# Logarithmic failure of Knudsen diffusion in a wide slit

**Result.** Two parallel walls of infinite lateral extent stand a distance $w$ apart and form a slit of length $L$ along the depth. For molecules that never react on the walls, the transmission probability obeys

$$T=\frac{w}{L}\left[\ln\frac{L}{w}+O(1)\right],\qquad \frac Lw\to\infty .$$

Hence $TL/w$ grows without bound, and no law $T=\text{const}\times w/L$ holds in this limit.

## 1. Premises and conventions

- Flow is free-molecular: molecules fly straight from wall to wall and do not collide with each other.
- Each wall re-emits every molecule at the point of impact with the cosine law. There is no sticking, reaction or surface diffusion.
- Depth is $x$. The mouth is at $x=0$, the exit at $x=L$. A molecule that crosses either plane outwards does not return.
- The gas outside the mouth is uniform and isotropic. It sends a flux $J$ (molecules per area and time) through the mouth.
- $T$ is the fraction of entering molecules that leave through $x=L$.

## 2. The hop distribution

A molecule leaves a wall at angle $\theta$ to the normal with probability $\cos\theta\,d\Omega/\pi$. Let it land on the opposite wall, displaced by $s$ along the depth and by $z$ laterally. The flight length $\rho$ satisfies $\rho^2=w^2+s^2+z^2$, with $\cos\theta=w/\rho$ and $d\Omega=\cos\theta\,ds\,dz/\rho^2$. The landing density is therefore $w^2/(\pi\rho^4)$. With $\int_{-\infty}^{\infty}dz/(a^2+z^2)^2=\pi/(2a^3)$ and $a^2=w^2+s^2$, the density of the depth displacement is

$$k(s)=\frac{w^2}{2\,(w^2+s^2)^{3/2}},\qquad \int_{-\infty}^{\infty}k(s)\,ds=1. \tag{1}$$

The mean-square hop, counting hops up to a length $X$, is

$$M(X)=\int_{-X}^{X}s^2k(s)\,ds=w^2\left[\operatorname{asinh}\frac Xw-\frac{X}{\sqrt{X^2+w^2}}\right]. \tag{2}$$

For $X\gg w$ this tends to $w^2[\ln(2X/w)-1]$. The variance of a hop between infinite walls diverges logarithmically, so a diffusion coefficient built from it does not exist. The transmission has to be found from the hops themselves.

## 3. Transmission as an integral

Extend both walls, as a bookkeeping device, to all $x$. A molecule that lands at $x<0$ has left through the mouth; one that lands at $x>L$ has left through the exit.

Let $u(x)$ be the probability that a molecule emitted at depth $x$ finally leaves through $x=L$. The two walls are equivalent, so one function suffices. Set $u=0$ for $x<0$ and $u=1$ for $x>L$. Conditioning on the next hop gives

$$u(x)=\int_{-\infty}^{\infty}k(x-y)\,u(y)\,dy,\qquad 0<x<L. \tag{3}$$

**Entrance.** Isotropic gas has the same intensity in every direction, and so does a wall that emits flux $J$ with the cosine law. Traced backwards, each entering ray meets an extended wall at some $x<0$, apart from a set of directions of measure zero. The entering gas may thus be replaced by extended walls at $x<0$ that emit $J$ uniformly. The flux it delivers directly to either wall at depth $x>0$ is $Jg(x)$, where

$$g(x)=\int_x^{\infty}k(s)\,ds=\frac12\left[1-\frac{x}{\sqrt{x^2+w^2}}\right],\qquad \int_0^\infty g\,dx=\frac w2. \tag{4}$$

Per unit lateral width, the two walls together receive $2J\int_0^\infty g\,dx=Jw$, which is the full entering rate. Weighting each first landing by $u$ gives

$$T=\frac2w\int_0^{\infty}g(x)\,u(x)\,dx. \tag{5}$$

The part $x>L$ is the direct flight through the slit.

## 4. Transmission as a minimum

For bounded functions define, wherever the integral converges,

$$B(f,\varphi)=\frac12\iint k(x-y)\,[f(x)-f(y)]\,[\varphi(x)-\varphi(y)]\,dx\,dy,\qquad E[f]=B(f,f).$$

The integrals run over the whole line. Call $f$ admissible if it is bounded, $f=0$ for $x<0$ and $f=1$ for $x>L$.

**Orthogonality.** Let $\varphi$ be bounded and vanish outside $(0,L)$. Then $B(u,\varphi)$ converges absolutely, because $k$ is normalised and $\varphi$ is integrable. Since $k$ is even, the two terms with $\varphi(x)$ and $\varphi(y)$ are equal, and

$$B(u,\varphi)=\int_0^L\varphi(x)\left[u(x)-\int k(x-y)u(y)\,dy\right]dx=0 \tag{6}$$

by (3).

**Value at $u$.** Let $H$ be the unit step at $x=0$. The difference $u-H$ vanishes outside $(0,L)$, so (6) gives $E[u]=B(u,H)$. In $B(u,H)$ only pairs on opposite sides of $x=0$ contribute. The two orderings cancel the factor $1/2$:

$$E[u]=\int_0^\infty dx\,u(x)\int_{-\infty}^0k(x-y)\,dy=\int_0^\infty g(x)u(x)\,dx=\frac w2\,T. \tag{7}$$

**Minimum.** For admissible $f$, the difference $\varphi=f-u$ vanishes outside $(0,L)$. Hence $E[f]=E[u]+2B(u,\varphi)+E[\varphi]=E[u]+E[\varphi]\ge E[u]$. Therefore

$$T=\frac2w\min_f E[f]. \tag{8}$$

Grouping pairs by their separation $s$ turns $E$ into

$$E[f]=\int_0^\infty k(s)\,D_f(s)\,ds,\qquad D_f(s)=\int_{-\infty}^{\infty}[f(x+s)-f(x)]^2dx. \tag{9}$$

The factor $1/2$ is used up by the equal contributions of $s$ and $-s$.

## 5. Lower bound

The increment $u(x+s)-u(x)$ vanishes for $x<-s$ and for $x>L$. It is thus confined to an interval of length $L+s$. Its integral is

$$\int_{-s}^{L}[u(x+s)-u(x)]\,dx=\int_L^{L+s}u\,dx-\int_{-s}^{0}u\,dx=s .$$

The Cauchy–Schwarz inequality gives $s^2\le(L+s)D_u(s)$. Insert this in (9), use (7), and write $\ell=L/w$, $t=s/w$:

$$T\ \ge\ T_-=\int_0^\infty\frac{t^2\,dt}{(\ell+t)(1+t^2)^{3/2}} .$$

To integrate, split the rational factor:

$$\frac{t^2}{(\ell+t)(1+t^2)}=\frac{1}{1+\ell^2}\left[\frac{\ell^2}{\ell+t}+\frac{t-\ell}{1+t^2}\right].$$

Put $r=\sqrt{1+\ell^2}$. The first part needs

$$\int_0^\infty\frac{dt}{(\ell+t)\sqrt{1+t^2}}=-\frac1r\left[\operatorname{asinh}\frac{1-\ell t}{\ell+t}\right]_0^\infty=\frac{\operatorname{asinh}\ell+\operatorname{asinh}(1/\ell)}{r}.$$

The second part follows from $\int_0^\infty t(1+t^2)^{-3/2}dt=\int_0^\infty(1+t^2)^{-3/2}dt=1$. Together,

$$T_-=\frac{\ell^2}{r^3}\left[\operatorname{asinh}\ell+\operatorname{asinh}\frac1\ell\right]-\frac{\ell-1}{r^2}. \tag{10}$$

## 6. Upper bound

Take as trial function the straight line $f=x/L$ on $(0,L)$, continued by 0 and 1. It is admissible.

- For $s\le L$, the piece with both points inside contributes $(L-s)s^2/L^2$. Each of the two end pieces contributes $s^3/(3L^2)$. The sum is $D_f=s^2/L-s^3/(3L^2)$.
- For $s>L$, the two ramps contribute $L/3$ each, and the stretch with increment 1 has length $s-L$. The sum is $D_f=s-L/3$.

Equations (8) and (9) then give $T\le T_+$ with

$$T_+=\int_0^\ell\frac{t^2/\ell-t^3/(3\ell^2)}{(1+t^2)^{3/2}}\,dt+\int_\ell^\infty\frac{t-\ell/3}{(1+t^2)^{3/2}}\,dt .$$

The four elementary integrals are

$$\int_0^\ell\frac{t^2dt}{(1+t^2)^{3/2}}=\operatorname{asinh}\ell-\frac\ell r,\qquad \int_0^\ell\frac{t^3dt}{(1+t^2)^{3/2}}=r+\frac1r-2,$$

$$\int_\ell^\infty\frac{t\,dt}{(1+t^2)^{3/2}}=\frac1r,\qquad \int_\ell^\infty\frac{dt}{(1+t^2)^{3/2}}=1-\frac\ell r .$$

The terms $-1/r$ and $+1/r$ cancel, which leaves

$$T_+=\frac{\operatorname{asinh}\ell}{\ell}-\frac{r+1/r-2}{3\ell^2}-\frac\ell3\left(1-\frac\ell r\right). \tag{11}$$

## 7. The limit of a long slit

For $\ell\to\infty$, $r=\ell+1/(2\ell)+O(\ell^{-3})$ and $\operatorname{asinh}\ell=\ln(2\ell)+O(\ell^{-2})$. In (10), the prefactor tends to $1/\ell$, $\operatorname{asinh}(1/\ell)$ vanishes, and the last term tends to $-1/\ell$. In (11), the last two terms tend to $-1/(3\ell)$ and $-1/(6\ell)$. Hence

$$\ell T_-=\ln(2\ell)-1+o(1),\qquad \ell T_+=\ln(2\ell)-\tfrac12+o(1).$$

Since $T_-\le T\le T_+$, the difference $\ell T-\ln\ell$ stays bounded. Dividing by $\ln\ell$ gives

$$\boxed{\;\lim_{L/w\to\infty}\frac{T}{(w/L)\ln(L/w)}=1\;} \tag{12}$$

**Link to the hop variance.** Equation (2) gives $M(L)/(wL)\to(w/L)\ln(L/w)$ at leading order. The diffusive expression thus yields the correct leading term if the variance is cut off at hops of length $L$. The cutoff makes the effective diffusivity depend on the slit length.

**Where a constant would come from.** Replace $k$ in (9) by a normalised even density with finite variance $\sigma^2$. The straight line has $D_f(s)\le s^2/L$ for every $s$, so $2E_{\min}/w\le\sigma^2/(wL)$. The lower bound, multiplied by $L$, is $(2/w)\int_0^\infty k\,s^2L/(L+s)\,ds$ and rises to $\sigma^2/w$ as $L\to\infty$. Then $2E_{\min}/w$ tends to $\sigma^2/(wL)$, a constant over $L$. The logarithm in (12) comes from the divergent variance.

Both bounds on $TL/w$ keep rising as the slit gets longer, and on the logarithmic axis of $\ell=L/w$ they become parallel straight lines, whereas a law $T=\text{const}\times w/L$ would be a horizontal line. The plot shows $\ell T_-$ from (10) and $\ell T_+$ from (11) together with the leading term $\ln\ell$; the ratio $L/w$ is the only parameter. The leading term runs between the bounds for long slits but drops below the lower one for short slits.

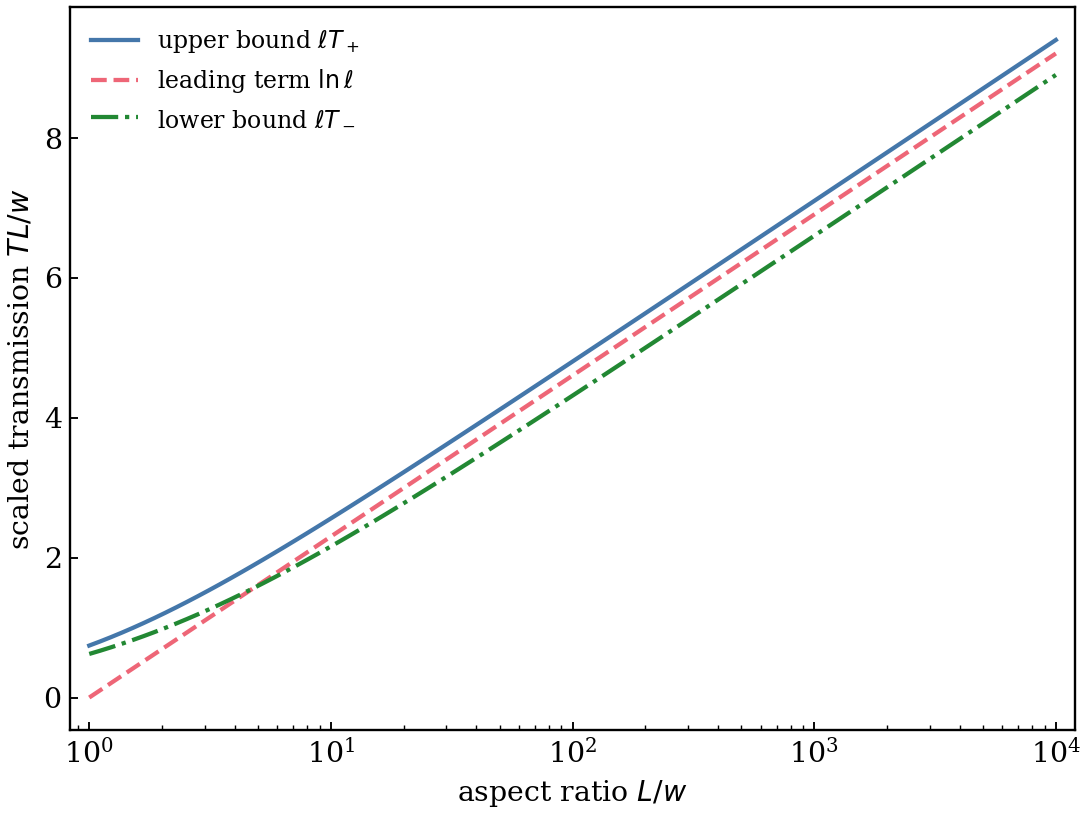

## 8. Illustration: a deep trench in silicon

A trench etched in silicon is $w=$ 2 µm wide and has $L/w=$ 50, so its depth is 100 µm. Model it as laterally infinite, with non-reactive side walls and a bottom that captures every molecule on first impact. Captured molecules do not return, so the bottom acts as the open exit of the slit. The bottom and the mouth have equal areas; $T$ is therefore the ratio of the flux at the bottom to the flux $J$ at the mouth.

A sharper upper bound follows from (8) with step functions. Measure lengths in units of $w$, divide $(0,\ell)$ into $N=$ 100 equal intervals $I_i$ of width $h=\ell/N$, $i=0,\dots,N-1$, and let $f=f_i$ on $I_i$. Define

$$K_{ij}=\int_{I_i}\!\int_{I_j}k(x-y)\,dy\,dx,\qquad b_i=\int_{I_i}g(\ell-x)\,dx .$$

With $q(x)=\sqrt{1+x^2}$ and $d=(i-j)h$, these are

$$K_{ij}=\tfrac12[q(d+h)-2q(d)+q(d-h)],$$

$$b_i=\tfrac12[h-q(\ell-ih)+q(\ell-ih-h)].$$

For all $f_i=0$ the functional equals $\int_0^\infty g\,dx=1/2$. Adding the terms linear and quadratic in $f_i$ gives

$$E=\tfrac12-2\sum_ib_if_i+h\sum_if_i^2-\sum_{ij}K_{ij}f_if_j .$$

The minimum satisfies $hf_i-\sum_jK_{ij}f_j=b_i$, and its value gives $T\le T_N=1-2\sum_ib_if_i$.

| Quantity | Value |
|---|---|
| Lower bound $T_-$, equation (10) | 0.0729 |
| Leading term $(w/L)\ln(L/w)$ | 0.0782 |
| Upper bound $T_N$, step functions | 0.0808 |
| Upper bound $T_+$, equation (11) | 0.0824 |

The leading term lies between the bounds $T_-$ and $T_N$. It puts the flux at the trench bottom at 7.82 % of the flux at the mouth. If the depth is doubled at fixed width, the leading term falls to 0.589 of its value, whereas a law $\text{const}\times w/L$ would halve it.